\section{Output charge and energy under source-connected field plates}

A transistor with a two-dimensional electron gas (2DEG) is held off by its gate while the drain--source voltage $V\ge 0$ rises. Field plates $i=1,2,\dots,N$, numbered from the gate towards the drain, are connected to the source, whose potential is zero. Plate $i$ directly faces a length $L_i$ of the 2DEG; a part screened by a lower plate does not count in $L_i$. The width across the current is $W$, the areal capacitance between plate $i$ and the 2DEG is $C_i$, and $q>0$ is the elementary charge. The output charge $Q(V)$ is the positive charge that enters the drain terminal while the voltage rises from $0$ to $V$.

The following premises hold throughout.
\begin{enumerate}
\item Fringing is neglected. Under each plate the field is vertical, and the charge in the gaps between plates, at the gate and beyond the last plate does not depend on $V$.
\item Polarisation charge, ionised dopants and trapped charge stay fixed, and the vertical field below the 2DEG does not change with $V$.
\item The 2DEG is a thin sheet with the same density $n_s$ under every plate at $V=0$. A change of its voltage against a plate falls wholly across the layers between them.
\item The voltage changes slowly enough for every part of the 2DEG that is connected to the drain to be at the potential $V$.
\item The capacitances decrease towards the drain, $C_1>C_2>\dots>C_N$.
\end{enumerate}

\subsection*{Problem 1: Depletion voltage of one region}

Layers of thickness $t_k$ and permittivity $\varepsilon_k$ separate a plate from the 2DEG. Find the areal capacitance, the electron density at voltage $V$, and the voltage at which the region is empty.

\textit{Solution.} Let $D$ be the change of the electric displacement, counted from the 2DEG towards the plate, when the voltage rises from $0$ to $V$. The charge inside the layers is fixed, so $D$ is the same in all of them. The change of field in layer $k$ is $D/\varepsilon_k$, and the sum of the voltage changes is
\begin{equation}
V=D\sum_k\frac{t_k}{\varepsilon_k}=\frac{D}{C},\qquad \frac1C=\sum_k\frac{t_k}{\varepsilon_k}.
\label{eq:stack}
\end{equation}
Gauss's law is now applied to a flat box around the 2DEG. The field below does not change, so $D$ equals the change of the sheet charge. Removing electrons until the density has dropped from $n_s$ to $n$ makes this change $q(n_s-n)$. Therefore
\begin{equation}
n(V)=n_s-\frac{CV}{q}.
\label{eq:density}
\end{equation}
The density reaches zero under plate $i$ at
\begin{equation}
V_i=\frac{q n_s}{C_i}=q n_s\sum_k\frac{t_k}{\varepsilon_k}.
\label{eq:vi}
\end{equation}
At this point $D=qn_s$, whatever the thickness of the layers. The change of field in a given insulator at depletion is thus the same under every plate, and a thicker insulator raises $V_i$ in proportion to the added thickness. The fifth premise is equivalent to $V_1<V_2<\dots<V_N$.

\subsection*{Problem 2: Potential and charge beyond depletion}

Find the potential $\varphi_i$ of the channel under plate $i$ and the charge removed per area for any $V$. Show that the electrons of each region have an open path to the drain until that region is empty.

\textit{Solution.} Consider region $i$ at a voltage $V<V_i$. Every region $j>i$ has $V_j>V_i>V$, so by Eq.~(\ref{eq:density}) it still contains electrons. The regions between region $i$ and the drain therefore conduct, region $i$ is at the potential $V$, and its electrons can leave. This holds up to $V=V_i$.

For $V>V_i$ the region has no electrons left to give. Its sheet charge stays at the value reached at $V_i$, so the displacement change stays at $qn_s$, and Eq.~(\ref{eq:stack}) fixes the channel potential at $qn_s/C_i=V_i$. Both cases are contained in
\begin{equation}
\varphi_i=\min(V,V_i),\qquad q\,(n_s-n_i)=C_i\min(V,V_i).
\label{eq:clip}
\end{equation}
The charge per area is a ramp that is cut off at $V_i$.

Once all regions are empty, the drain voltage is divided along the channel into
\begin{equation}
V=V_1+\sum_{i=2}^{N}(V_i-V_{i-1})+(V-V_N).
\label{eq:lateral}
\end{equation}
The first term falls between the source side of the gate and region 1, each term of the sum falls at the boundary between two neighbouring regions, and the last term falls between the edge of the last plate and the drain. Any further increase of $V$ enters the last term.

\subsection*{Problem 3: The staircase}

Find the output charge and the output capacitance $C_{\mathrm{oss}}=dQ/dV$ of the whole transistor.

\textit{Solution.} Electrons removed from the regions leave through the drain terminal, which is the same as positive charge entering there. Region $i$ has the area $WL_i$, and Eq.~(\ref{eq:clip}) gives
\begin{equation}
Q(V)=W\sum_{i=1}^{N}L_iC_i\min(V,V_i).
\label{eq:q}
\end{equation}
The derivative of $\min(V,V_i)$ is 1 below $V_i$ and 0 above it, so that
\begin{equation}
C_{\mathrm{oss}}(V)=W\sum_{V_i>V}L_iC_i .
\label{eq:coss}
\end{equation}
The capacitance is a descending staircase. At $V_i$ it drops by
\begin{equation}
\Delta_i=WL_iC_i ,\qquad \Delta_iV_i=qn_sWL_i .
\label{eq:step}
\end{equation}
Between two steps, for $V_k\le V\le V_{k+1}$, the charge is the sum of a constant from the empty regions and a ramp from the others:
\begin{equation}
Q(V)=qn_sW\sum_{i\le k}L_i+WV\sum_{i>k}L_iC_i .
\end{equation}
For $V\ge V_N$ the ramp is gone and the charge has the saturation value
\begin{equation}
Q_{\mathrm{sat}}=qn_sW\sum_{i=1}^{N}L_i .
\label{eq:qsat}
\end{equation}
The capacitances have cancelled. At a given density, the layers under the plates set the depletion voltages but do not affect the saturation charge, which is fixed by the density and the plated area.

\subsection*{Problem 4: Stored energy}

Find the work $E(V)$ done at the drain terminal while the voltage rises from $0$ to $V$, its saturation value, and the effect of a thicker insulator.

\textit{Solution.} A charge $dQ=C_{\mathrm{oss}}(v)\,dv$ enters at the voltage $v$. Region $i$ contributes to the capacitance up to the smaller of $V$ and $V_i$, hence
\begin{equation}
E(V)=\int_0^V v\,C_{\mathrm{oss}}(v)\,dv=\frac W2\sum_{i=1}^{N}L_iC_i\left[\min(V,V_i)\right]^2 .
\label{eq:e}
\end{equation}
Since $Q$ is a single-valued function of $V$, the same work is returned when the voltage goes back to zero along the same states, and $E$ is a stored energy. For $V\ge V_N$ each minimum equals $V_i$. With $C_iV_i=qn_s$ the energy becomes
\begin{equation}
E_{\mathrm{sat}}=\frac{qn_sW}{2}\sum_{i=1}^{N}L_iV_i=\frac12\,Q_{\mathrm{sat}}\bar V,\qquad \bar V=\frac{\sum_iL_iV_i}{\sum_iL_i}.
\label{eq:esat}
\end{equation}
Above $V_N$ no charge enters, so no work is done and the energy stays constant. Its value is that of the full charge delivered at half the length-weighted mean depletion voltage $\bar V$.

Let the insulator under plate $i$ have the permittivity $\varepsilon_{\mathrm{ins}}$, and let it be thickened by $\delta$. Equation~(\ref{eq:vi}) raises $V_i$ by $qn_s\delta/\varepsilon_{\mathrm{ins}}$. If the drain voltage still exceeds all depletion voltages and their order is kept, the stored energy rises by
\begin{equation}
\delta E_{\mathrm{sat}}=\frac{(qn_s)^2WL_i}{2\varepsilon_{\mathrm{ins}}}\,\delta ,
\label{eq:sens}
\end{equation}
while $Q_{\mathrm{sat}}$ does not change.

\subsection*{Problem 5: Two equivalent capacitances}

A constant capacitance $C_Q$ is to hold the same charge as the transistor at the voltage $V$, and a constant capacitance $C_E$ is to hold the same energy. Compare the two.

\textit{Solution.} The definitions are $C_Q=Q/V$ and $C_E=2E/V^2$. With $m_i=\min(V,V_i)$, Eqs.~(\ref{eq:q}) and (\ref{eq:e}) give
\begin{equation}
C_Q-C_E=\frac{W}{V^2}\sum_{i=1}^{N}L_iC_i\,m_i\,(V-m_i)\ \ge 0 .
\label{eq:diff}
\end{equation}
No term is negative because $0<m_i\le V$. All terms vanish if $V\le V_1$, where the transistor is a linear capacitor. Above $V_1$ the first term is positive, and $C_E$ is smaller than $C_Q$. After full depletion
\begin{equation}
C_Q=\frac{Q_{\mathrm{sat}}}{V},\qquad C_E=\frac{Q_{\mathrm{sat}}\bar V}{V^2},\qquad \frac{C_E}{C_Q}=\frac{\bar V}{V}.
\label{eq:ratio}
\end{equation}
An energy computed as $QV/2$ would therefore exceed the stored energy by the factor $V/\bar V$.

\subsection*{Problem 6: Dissipation in a hard transition}

Two identical transistors form a half-bridge on a constant supply voltage $V_B$. The load current is zero. At first the upper transistor has zero voltage and the lower one has $V_B$, both being off. The lower transistor is then turned on, and its channel is the sole dissipating element. Find the heat per transition, without the energy spent in the gate circuit.

\textit{Solution.} Let $v$ be the voltage of the lower transistor, which falls from $V_B$ to zero. The upper one has the voltage $u=V_B-v$, which rises from zero to $V_B$. The conducting channel carries two charges: the output charge of the lower transistor, released at the voltage $v$, and the charging current of the upper transistor, which crosses the same channel at the voltage $v=V_B-u$. The heat is
\begin{equation}
H=\int_0^{V_B}v\,C_{\mathrm{oss}}(v)\,dv+\int_0^{V_B}(V_B-u)\,C_{\mathrm{oss}}(u)\,du .
\end{equation}
The first integral is $E(V_B)$ and the second is $V_BQ(V_B)-E(V_B)$. Their sum is
\begin{equation}
H=V_B\,Q(V_B).
\label{eq:heat}
\end{equation}
The stored energy has cancelled from the total. For $V_B\ge V_N$ the heat is $V_BQ_{\mathrm{sat}}$, which grows linearly with the supply voltage although $E$ is constant. The part that was stored in the lower transistor is the fraction $E_{\mathrm{sat}}/H=\bar V/(2V_B)$.

\subsection*{Problem 7: A 650 V AlGaN/GaN transistor with three plates}

A model transistor rated for 650 V has the width $W=100$ mm and three source field plates, and it works on a supply of 400 V at 300 K. The assumed 2DEG density is $n_s=0.08$ nm$^{-2}$. Under each plate lie an insulator with the assumed relative permittivity 7, a GaN cap of 3 nm, and an AlGaN barrier of 20 nm with the assumed relative permittivity 10. The $c$ axis is normal to the layers. For the cap, the static relative permittivity along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute). The insulator is 200, 600 and 1400 nm thick under plates 1, 2 and 3, and the plates face 2, 3 and 5 $\mu$m of the 2DEG. Find the staircase, the charge, the stored energy and the heat of a hard transition.

\textit{Solution.} Equations~(\ref{eq:stack}), (\ref{eq:vi}) and (\ref{eq:step}) give the data of the three regions:

\begin{center}
\begin{tabular}{cccc}
\hline
Plate & $C_i$ (nF/cm$^2$) & $V_i$ (V) & $\Delta_i$ (pF)\\
\hline
1 & 28.7 & 44.7 & 57.4\\
2 & 10.1 & 127 & 30.2\\
3 & 4.38 & 293 & 21.9\\
\hline
\end{tabular}
\end{center}

The depletion voltages increase towards the drain, as the fifth premise requires, and the largest lies below the supply voltage. The output capacitance starts at 109 pF, drops to 52.1 pF at $V_1$ and to 21.9 pF at $V_2$, and vanishes at $V_3$ within the model. At depletion the field in the insulator has changed by 0.207 V/nm under each plate.

Equations~(\ref{eq:q}) and (\ref{eq:e}) give the charge and the energy at the three steps, at the supply voltage and at the rated voltage. The last column is the heat of Eq.~(\ref{eq:heat}) for a supply equal to the voltage in the first column:

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $Q$ (nC) & $E$ ($\mu$J) & $VQ$ ($\mu$J)\\
\hline
44.7 & 4.89 & 0.109 & 0.218\\
127 & 9.20 & 0.480 & 1.17\\
293 & 12.8 & 1.24 & 3.75\\
400 & 12.8 & 1.24 & 5.13\\
650 & 12.8 & 1.24 & 8.33\\
\hline
\end{tabular}
\end{center}

The last three rows have the same charge and the same energy, namely the saturation values of Eqs.~(\ref{eq:qsat}) and (\ref{eq:esat}). The mean depletion voltage is $\bar V=194$ V. At the supply voltage the equivalent capacitances are $C_Q=32.0$ pF and $C_E=15.5$ pF, with the ratio 0.484. In a hard transition at 400 V, the fraction 0.242 of the heat comes from energy stored in the transistor that turns on; the rest is dissipated while the other transistor is charged. Raising the supply to 650 V would multiply the heat by 1.62 and leave the stored energy unchanged.

Energy is plotted against the supply voltage $V_B$, both as the heat of a hard transition and as the stored energy, for the three-plate transistor with $W=100$ mm, $n_s=0.08$ nm$^{-2}$ and insulators of 200, 600 and 1400 nm. Above $V_3=293$ V the stored energy stays at 1.24 $\mu$J, while the heat continues to rise in a straight line.

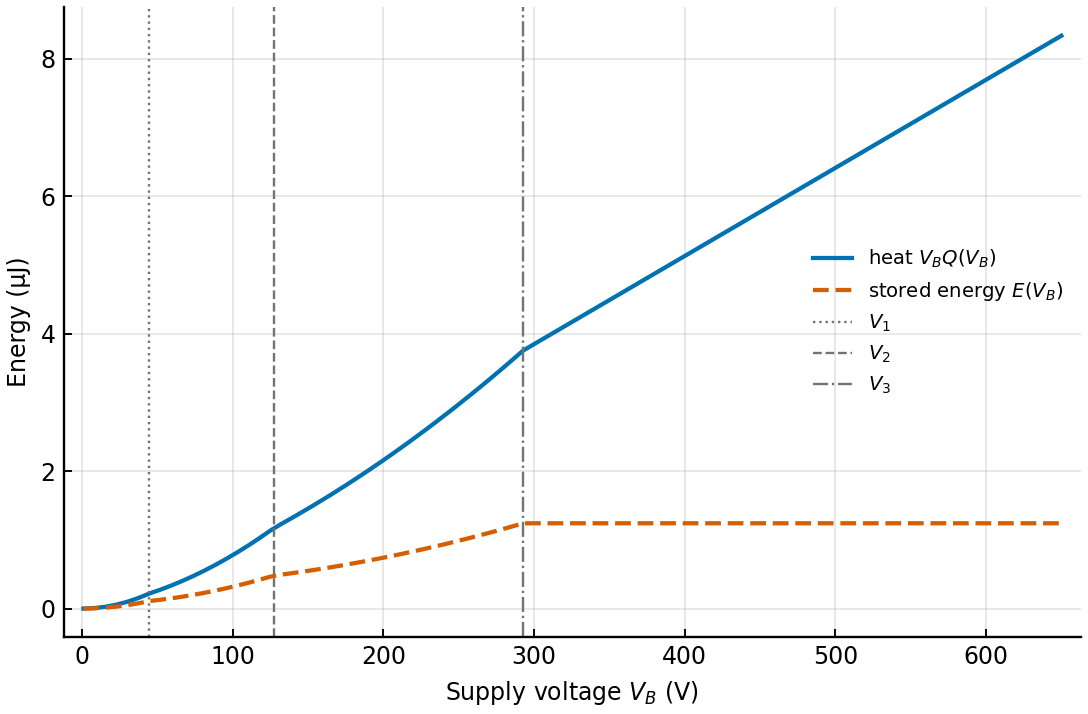

At the rated voltage, Eq.~(\ref{eq:lateral}) divides the drain voltage into 44.7 V at the gate, 82.7 V between regions 1 and 2, 165 V between regions 2 and 3, and 357 V between the edge of the third plate and the drain.

Finally, let the insulator under the third plate be thickened by 100 nm. Its depletion voltage becomes 314 V, still below the supply voltage. Equation~(\ref{eq:sens}) adds 0.0663 $\mu$J to the stored energy at 400 V. The output charge and the heat $V_BQ_{\mathrm{sat}}$ remain as they were: the change moves part of the same charge to a higher voltage, so more of the heat comes from the transistor that turns on and less from charging the other one.